# Surface composition in steady etching of a binary compound

**Conventions.** The solid is $A_xB_{1-x}$ with $0<x<1$ and $n$ atoms per volume, $A$ and $B$ counted together. Etching acts on a mixed surface layer that holds $N_s$ atoms of $A$ and $B$ per area; chlorine in the layer is not counted. The fraction of $A$ among them is $\theta$, that of $B$ is $1-\theta$. Fluxes are atoms per area and time, positive when they leave the surface.

**Premises.**

1. $N_s$ is constant.
2. $A$ and $B$ enter the layer through recession of the bulk, which has composition $x$. There is no redeposition and no diffusion between layer and bulk.
3. The removal fluxes are $J_A=k_A\theta$ and $J_B=k_B(1-\theta)$, with $k_A,k_B>0$ independent of $\theta$ and of time at fixed plasma conditions.

"Less volatile" means here: having the smaller coefficient $k$ under the plasma conditions considered.

## Problem 1. What leaves in the steady state?

Use premises 1 and 2 alone. Find the ratio $J_A/J_B$ when the layer composition no longer changes.

**Solution.** Let the boundary between layer and bulk recede at speed $v$. It feeds $xnv$ atoms of $A$ and $(1-x)nv$ atoms of $B$ into the layer:

$$N_s\frac{d\theta}{dt}=xnv-J_A,\qquad -N_s\frac{d\theta}{dt}=(1-x)nv-J_B .$$

The sum gives $nv=J_A+J_B\equiv J$. Inserting this in the first equation,

$$N_s\frac{d\theta}{dt}=x(J_A+J_B)-J_A=xJ_B-(1-x)J_A .$$

In the steady state the left side vanishes, so

$$\boxed{\frac{J_A}{J_B}=\frac{x}{1-x}}$$

Removal is stoichiometric. Premise 3 was not used, so the steady product ratio carries no information on $k_A/k_B$.

## Problem 2. What stays on the surface?

Add premise 3. Find the steady fraction $\theta^*$ and decide which constituent is enriched relative to the bulk.

**Solution.** The balance becomes

$$N_s\frac{d\theta}{dt}=xk_B(1-\theta)-(1-x)k_A\theta .$$

Setting it to zero gives

$$\boxed{\frac{\theta^*}{1-\theta^*}=\frac{x}{1-x}\,\frac{k_B}{k_A}},\qquad \theta^*=\frac{xk_B}{D},\qquad D\equiv xk_B+(1-x)k_A .$$

Subtract the bulk fraction:

$$\theta^*-x=\frac{xk_B-x^2k_B-x(1-x)k_A}{D}=\frac{x(1-x)(k_B-k_A)}{D}.$$

The sign is that of $k_B-k_A$. If $A$ has the smaller coefficient, $\theta^*>x$; if $B$ has it, $1-\theta^*>1-x$. The less volatile constituent is enriched until its larger surface fraction compensates its smaller coefficient.

## Problem 3. How fast does the solid etch?

Find the steady total flux $J^*$. Then find the relative change of $J^*$ per small relative change of $k_A$.

**Solution.** With $\theta^*=xk_B/D$ and $1-\theta^*=(1-x)k_A/D$,

$$J^*=k_A\theta^*+k_B(1-\theta^*)=\frac{k_Ak_B}{D},\qquad\text{so}\qquad \frac1{J^*}=\frac{x}{k_A}+\frac{1-x}{k_B}.$$

The coefficients combine as a weighted harmonic mean. The recession speed is $v=J^*/n$.

Differentiating $1/J^*$ at fixed $k_B$ gives $\partial J^*/\partial k_A=xJ^{*2}/k_A^2$. Hence

$$\frac{\partial\ln J^*}{\partial\ln k_A}=\frac{xJ^*}{k_A}=\theta^*,$$

where the last step is stoichiometric removal, $k_A\theta^*=xJ^*$. By the same steps the sensitivity to $k_B$ is $1-\theta^*$. The steady surface fraction of a constituent therefore equals the sensitivity of the etch rate to its removal coefficient.

## Problem 4. How does the surface get there?

Etching starts at $t=0$ on a layer of bulk composition, $\theta(0)=x$. Find $\theta(t)$, the excess of $B$ removed, and the total number of atoms removed per area up to time $t$.

**Solution.** The balance of Problem 2 is linear, $N_s\,d\theta/dt=-D(\theta-\theta^*)$. Its solution is

$$\theta(t)=\theta^*-(\theta^*-x)e^{-t/\tau},\qquad \tau=\frac{N_s}{D}.$$

*Excess of $B$.* From Problem 1, $J_B-(1-x)J=N_s\,d\theta/dt$. Integrating from $0$ to $\infty$,

$$\int_0^\infty\left[J_B-(1-x)J\right]dt=N_s(\theta^*-x).$$

What is missing from the products as $A$ is stored in the layer. A negative value means an excess of $A$ in the products.

*Total removal.* The total flux is $J=k_B-(k_B-k_A)\theta$, so

$$J(t)=J^*+(k_B-k_A)(\theta^*-x)e^{-t/\tau},$$

$$M(t)=\int_0^tJ\,dt'=J^*t+(k_B-k_A)(\theta^*-x)\,\tau\left(1-e^{-t/\tau}\right).$$

By Problem 2 the prefactor is $(k_B-k_A)(\theta^*-x)=x(1-x)(k_B-k_A)^2/D\ge0$. For unequal coefficients the flux starts above its steady value and falls, whichever constituent is less volatile.

*Reading the coefficients.* At $t=0$ the product ratio is

$$\left.\frac{J_A}{J_B}\right|_{0}=\frac{x}{1-x}\,\frac{k_A}{k_B}.$$

The initial product ratio thus determines $k_A/k_B$, which the steady product ratio cannot do. Multiplied by the steady surface ratio $\theta^*/(1-\theta^*)$ it gives $[x/(1-x)]^2$.

## Problem 5. How does ion flux shift the composition?

Let each constituent leave through two parallel channels, one proportional to the ion flux $\Gamma$ and one thermal:

$$k_i=Y_i\Gamma+s_i,\qquad i=A,B .$$

Here $Y_i>0$ is the number of atoms removed per ion from a layer made up of $i$, and $s_i>0$ is the thermal coefficient. Temperature, ion energy and chlorination are held fixed, so that $Y_i$ and $s_i$ do not depend on $\Gamma$. Find the range of $k_B/k_A$ and the ion flux that sets a desired $\theta^*$.

**Solution.** Let $q(\Gamma)=k_B/k_A$. Then

$$q=\frac{Y_B\Gamma+s_B}{Y_A\Gamma+s_A},\qquad \frac{dq}{d\Gamma}=\frac{Y_Bs_A-Y_As_B}{(Y_A\Gamma+s_A)^2}.$$

The sign of the slope does not depend on $\Gamma$. Unless $Y_B/Y_A=s_B/s_A$, the ratio $q$ moves monotonically from $s_B/s_A$ at $\Gamma\to0$ to $Y_B/Y_A$ at $\Gamma\to\infty$.

A desired $\theta^*$ requires, by Problem 2,

$$q=\frac{1-x}{x}\,\frac{\theta^*}{1-\theta^*}.$$

Solving $q(Y_A\Gamma+s_A)=Y_B\Gamma+s_B$ for the ion flux,

$$\Gamma=\frac{s_B-q\,s_A}{q\,Y_A-Y_B}.$$

If $q$ lies strictly between the two limits, monotonicity guarantees one positive solution. If it lies outside them, no ion flux gives the desired composition.

## Problem 6. GaAs composition in a Cl₂/Ar plasma

Take a model solid with the composition of GaAs: $A$ = Ga, $B$ = As, $x=1/2$. Argon and chlorine ions together supply $\Gamma=$ 10¹⁶ cm⁻² s⁻¹. The model parameters are all assumed:

| Assumed parameter | Ga | As |
|---|---|---|
| $Y_i$, atoms per ion | 1.0 | 1.1 |
| $s_i$, cm⁻² s⁻¹ | 10¹⁵ | 4 × 10¹⁵ |

The layer holds an assumed $N_s=$ 3 × 10¹⁵ cm⁻², and the solid an assumed $n=$ 4.4 × 10²² cm⁻³.

(a) Find the steady surface composition, the product fluxes and the etch rate.

(b) Etching starts on a layer of bulk composition. How long does it take, and how deep has the bulk boundary moved, until the deviation from $\theta^*$ is a fraction 0.01 of its initial value?

(c) Which ion flux lowers the steady Ga fraction to 0.55?

**Solution (a).** The coefficients are $k_{\rm Ga}=$ 1.10 × 10¹⁶ cm⁻² s⁻¹ and $k_{\rm As}=$ 1.50 × 10¹⁶ cm⁻² s⁻¹. Their ratio $k_{\rm As}/k_{\rm Ga}=$ 1.36 lies between 1 and 2: the removal coefficients are comparable, but not equal. For $x=1/2$ the result of Problem 2 reduces to

$$\frac{\theta_{\rm Ga}}{\theta_{\rm As}}=\frac{k_{\rm As}}{k_{\rm Ga}},\qquad \theta_{\rm Ga}=\frac{k_{\rm As}}{k_{\rm Ga}+k_{\rm As}}.$$

Hence $\theta_{\rm Ga}=$ 0.577 and $\theta_{\rm As}=$ 0.423. The layer is enriched in Ga, the less volatile constituent of the model. The product fluxes are

- Ga: $k_{\rm Ga}\theta_{\rm Ga}=$ 6.35 × 10¹⁵ cm⁻² s⁻¹,
- As: $k_{\rm As}\theta_{\rm As}=$ 6.35 × 10¹⁵ cm⁻² s⁻¹.

They are equal, as the bulk composition demands. Their sum divided by $n$ gives the etch rate, 2.88 nm/s. By Problem 3 its sensitivity is 0.577 to $k_{\rm Ga}$ and 0.423 to $k_{\rm As}$. An equal small relative increase therefore gains more rate when applied to Ga removal.

**Solution (b).** The relaxation time is $\tau=N_s/D=$ 0.231 s. The deviation decays as $e^{-t/\tau}$, so the required time is $t=\tau\ln(1/f)$ with $f=$ 0.01. This gives $t=$ 1.06 s. The depth is $M(t)/n=$ 3.08 nm.

Over the complete transient the products contain an As excess of $N_s(\theta_{\rm Ga}-1/2)=$ 2.31 × 10¹⁴ cm⁻² relative to half of all atoms removed.

**Solution (c).** The desired fraction requires $q=k_{\rm As}/k_{\rm Ga}=$ 1.22. The limits of Problem 5 are $s_{\rm As}/s_{\rm Ga}=$ 4 and $Y_{\rm As}/Y_{\rm Ga}=$ 1.10. The value of $q$ lies between them, so a solution exists:

$$\Gamma=\frac{s_{\rm As}-q\,s_{\rm Ga}}{q\,Y_{\rm Ga}-Y_{\rm As}} .$$

It equals 2.27 × 10¹⁶ cm⁻² s⁻¹. The two steady states compare as follows.

| Quantity | State (a) | State (c) |
|---|---|---|
| Ion flux, cm⁻² s⁻¹ | 10¹⁶ | 2.27 × 10¹⁶ |
| $\theta_{\rm Ga}/\theta_{\rm As}$ | 1.36 | 1.22 |
| Ga flux / As flux | 1 | 1 |
| Etch rate, nm/s | 2.88 | 5.93 |

The higher ion flux brings the surface closer to the bulk composition and raises the etch rate. It cannot make this model surface stoichiometric: even for $\Gamma\to\infty$ the Ga fraction tends to $Y_{\rm As}/(Y_{\rm Ga}+Y_{\rm As})=$ 0.524, which exceeds one half because $Y_{\rm As}>Y_{\rm Ga}$.

The steady Ga fraction falls as the ion flux rises, passes through states (a) and (c), and levels off at the limit 0.524. Plotted is $\theta_{\rm Ga}$ against $\Gamma$ for $x=1/2$, with $Y_i$ and $s_i$ held at their assumed values.

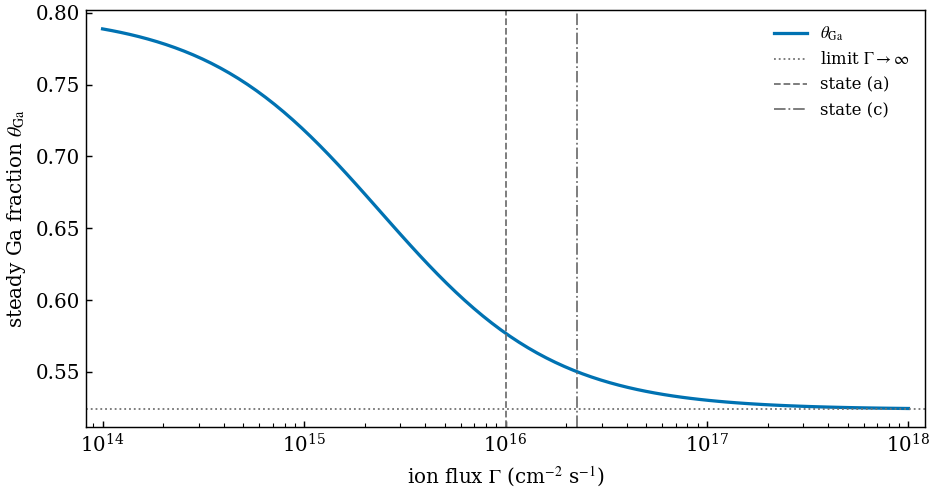

